# Margin comments: Hafnium dose from X-ray fluorescence in an HfO₂ thickness fit

**Beside "fit thickness and dose together."** An optical instrument reads a high-k HfO₂ film. In the model the refractive index is a function of the Hf density, which is dose divided by thickness, so each signal depends on both. Let $d$ and $N$ be the true deviations of thickness and Hf dose (atoms per area) from a nominal point. The linearised signals, each divided by its noise standard deviation, are

$$y_j = a_j d + b_j N + e_j ,$$

with independent errors $e_j$ of zero mean and unit variance. X-ray fluorescence supplies $M = N + \varepsilon$, where $\varepsilon$ has zero mean, standard deviation $t$, and is independent of all $e_j$. Write

$$A=\sum_j a_j^2,\qquad B=\sum_j a_j b_j,\qquad C=\sum_j b_j^2 .$$

The sensitivities $a_j$ and $b_j$ are not proportional, so $AC>B^2$, and $B\neq 0$. Trial values in the fit are called $x$ for thickness and $z$ for dose.

## The attempt (wrong)

**Beside "the dose is known from fluorescence." This attempt is wrong, and so is its answer.** Set $z=M$ and minimise $\sum_j (y_j-a_jx-b_jM)^2$ over $x$:

$$d_{\rm fix}=\frac1A\sum_j a_j\,(y_j-b_jM).$$

The dose is now a fixed number, so the signals alone carry noise:

$$\operatorname{var}(d_{\rm fix})=\frac{1}{A^2}\sum_j a_j^2=\frac1A\equiv v_0 .$$

Wrong conclusion: the hybrid thickness has variance $v_0$.

## The symptom

**Beside "variance $v_0$."** The answer does not contain $t$. Let $t\to\infty$, so that fluorescence says nothing about the dose. A correct hybrid fit must then return the stand-alone optical variance, which is the thickness element of the inverse of the $2\times2$ information matrix:

$$\frac{C}{AC-B^2}=\frac{1}{A-B^2/C}>\frac1A .$$

The attempt still reports $1/A$. It claims a gain from a measurement without information.

## The faulty line

**Beside "the signals alone carry noise."** This is the faulty line. Minimising at $z=M$ is a legitimate way to define an estimator, but holding $M$ fixed in the fit does not remove its error. Insert the signals and $M=N+\varepsilon$:

$$d_{\rm fix}-d=\frac1A\sum_j a_je_j+g\,\varepsilon,\qquad g=-\frac BA .$$

The two terms are independent, hence

$$\operatorname{var}(d_{\rm fix})=v_0+g^2t^2 .$$

**Beside "repeatability."** If the optical reading is repeated with one stored value $M$, every result has the same shift $g\varepsilon$. The scatter of the repeats has variance $v_0$ and does not reveal that shift. Thus $v_0$ is the variance at given $M$, not the variance about the true thickness.

## The mended derivation

**Beside "add the external measurement."** The dose stays free, and fluorescence enters as one more residual:

$$\chi^2(x,z)=\sum_j(y_j-a_jx-b_jz)^2+\frac{(z-M)^2}{t^2}.$$

**Beside "compensation slope."** At given $z$, the optical sum is smallest at

$$x_c(z)=\frac1A\Big(\sum_j a_jy_j-Bz\Big),\qquad \frac{dx_c}{dz}=-\frac BA=g .$$

So $g$ is the slope found by refitting thickness at stepped dose. Refitting dose at stepped thickness traces another line, with $dx/dz=-C/B$. Its magnitude is larger by the factor $AC/B^2>1$, so it cannot replace $g$.

**Beside "stand-alone error."** Completing the square turns the optical sum into

$$A\,[x-x_c(z)]^2+\frac{(z-\hat N)^2}{s^2}+\text{constant},$$

$$\frac1{s^2}=C-\frac{B^2}{A},\qquad \hat N=s^2\sum_j\Big(b_j-\frac BA a_j\Big)y_j .$$

Here $\hat N$ is the dose from the optical fit with thickness free, and its variance is $s^2$. The error $s$ therefore already includes the correlation with thickness. Using $1/\sqrt C$, the dose error at known thickness, would be a different and smaller number.

**Beside "combine the doses."** The first square can be made zero for any $z$. The remaining two terms in $z$ give the weighted mean

$$N_*=\frac{\hat N/s^2+M/t^2}{1/s^2+1/t^2},\qquad \operatorname{var}(N_*)=\frac1{1/s^2+1/t^2},$$

because $\hat N$ and $M$ are independent.

**Beside "add the variances."** The fitted thickness is $d_*=x_c(N_*)$, with error

$$d_*-d=\frac1A\sum_j a_je_j+g\,(N_*-N).$$

Both terms contain the optical noise, so their covariance needs a check. The covariance of the first term with $\hat N$ is

$$\frac{s^2}{A}\sum_j a_j\Big(b_j-\frac BA a_j\Big)=\frac{s^2}{A}(B-B)=0,$$

and $M$ is independent of the first term. Therefore

$$\boxed{\operatorname{var}(d_*)=v_0+\frac{g^2}{1/s^2+1/t^2}}$$

For $t\to\infty$ this becomes $v_0+g^2s^2=C/(AC-B^2)$, which removes the symptom. For $t\to0$ it becomes $v_0$, the case the attempt had assumed without saying so.

**Beside "hybrid gain."** Subtracting the result from the stand-alone variance gives the gain

$$g^2s^2-\frac{g^2}{1/s^2+1/t^2}=\frac{g^2s^4}{s^2+t^2}.$$

It is positive for every finite $t$. Fixing the dose has no such guarantee: for $t>s$ its variance $v_0+g^2t^2$ exceeds the stand-alone $v_0+g^2s^2$.

## The size of the error

**Beside "insert numbers."** Take a model HfO₂ film with an assumed thickness of 3 nm and an assumed dose of 80 Hf atoms per nm². Three optical channels have assumed noise-scaled sensitivities $a_j$ of 60, 50 and 40 nm⁻¹, and $b_j$ of 2.0, 1.8 and 1.6 nm². The assumed fluorescence error is 1 percent of the dose, or $t=$ 0.800 nm⁻². These inputs give $g=$ −0.0356 nm³ and $s=$ 4.48 nm⁻².

| Thickness result | Standard deviation (nm) |
|---|---|
| Dose fixed, error as reported (wrong) | 0.0114 |
| Dose fixed, actual error | 0.0307 |
| Joint fit with fluorescence | 0.0303 |
| Optical fit alone | 0.160 |

The actual standard deviation of the fixed-dose thickness is 2.69 times the reported one. Against the joint fit, the wrong answer omits 85.8 percent of the variance.

The plot below shows the four standard deviations of the table against the fluorescence error, with the dose and the optical sensitivities held at their values above. The joint fit rises from the reported fixed-dose value towards the stand-alone optical value and stays below the latter. The actual fixed-dose error crosses the stand-alone value at $t=s$, here 5.60 percent of the dose, and keeps growing.

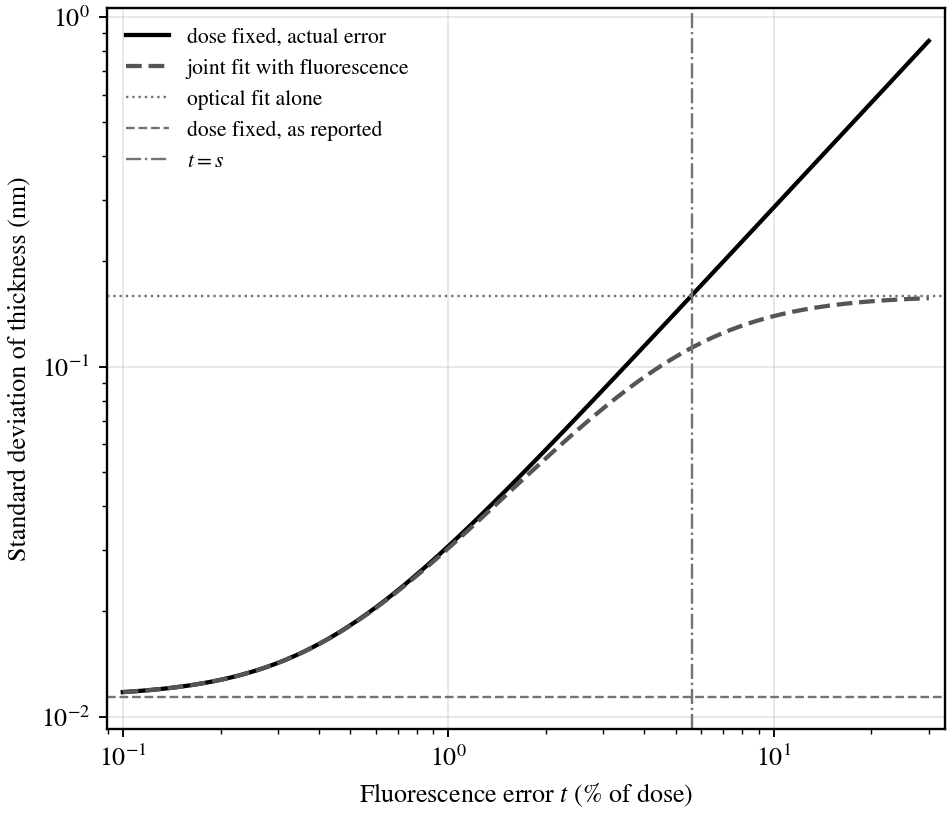

**Beside "error bar."** Suppose in addition that all errors are Gaussian. An interval of two reported standard deviations on either side of $d_{\rm fix}$ then contains the true thickness with probability 54.3 percent, instead of the intended 95.4 percent.

**Beside "dose known well enough."** The dose term equals $v_0$ when

$$\frac1{t^2}=\frac{g^2}{v_0}-\frac1{s^2},$$

provided the right side is positive. In this model film that means a fluorescence error of 0.401 percent. Even there, reporting $v_0$ alone understates the variance of the joint fit by a factor of 2.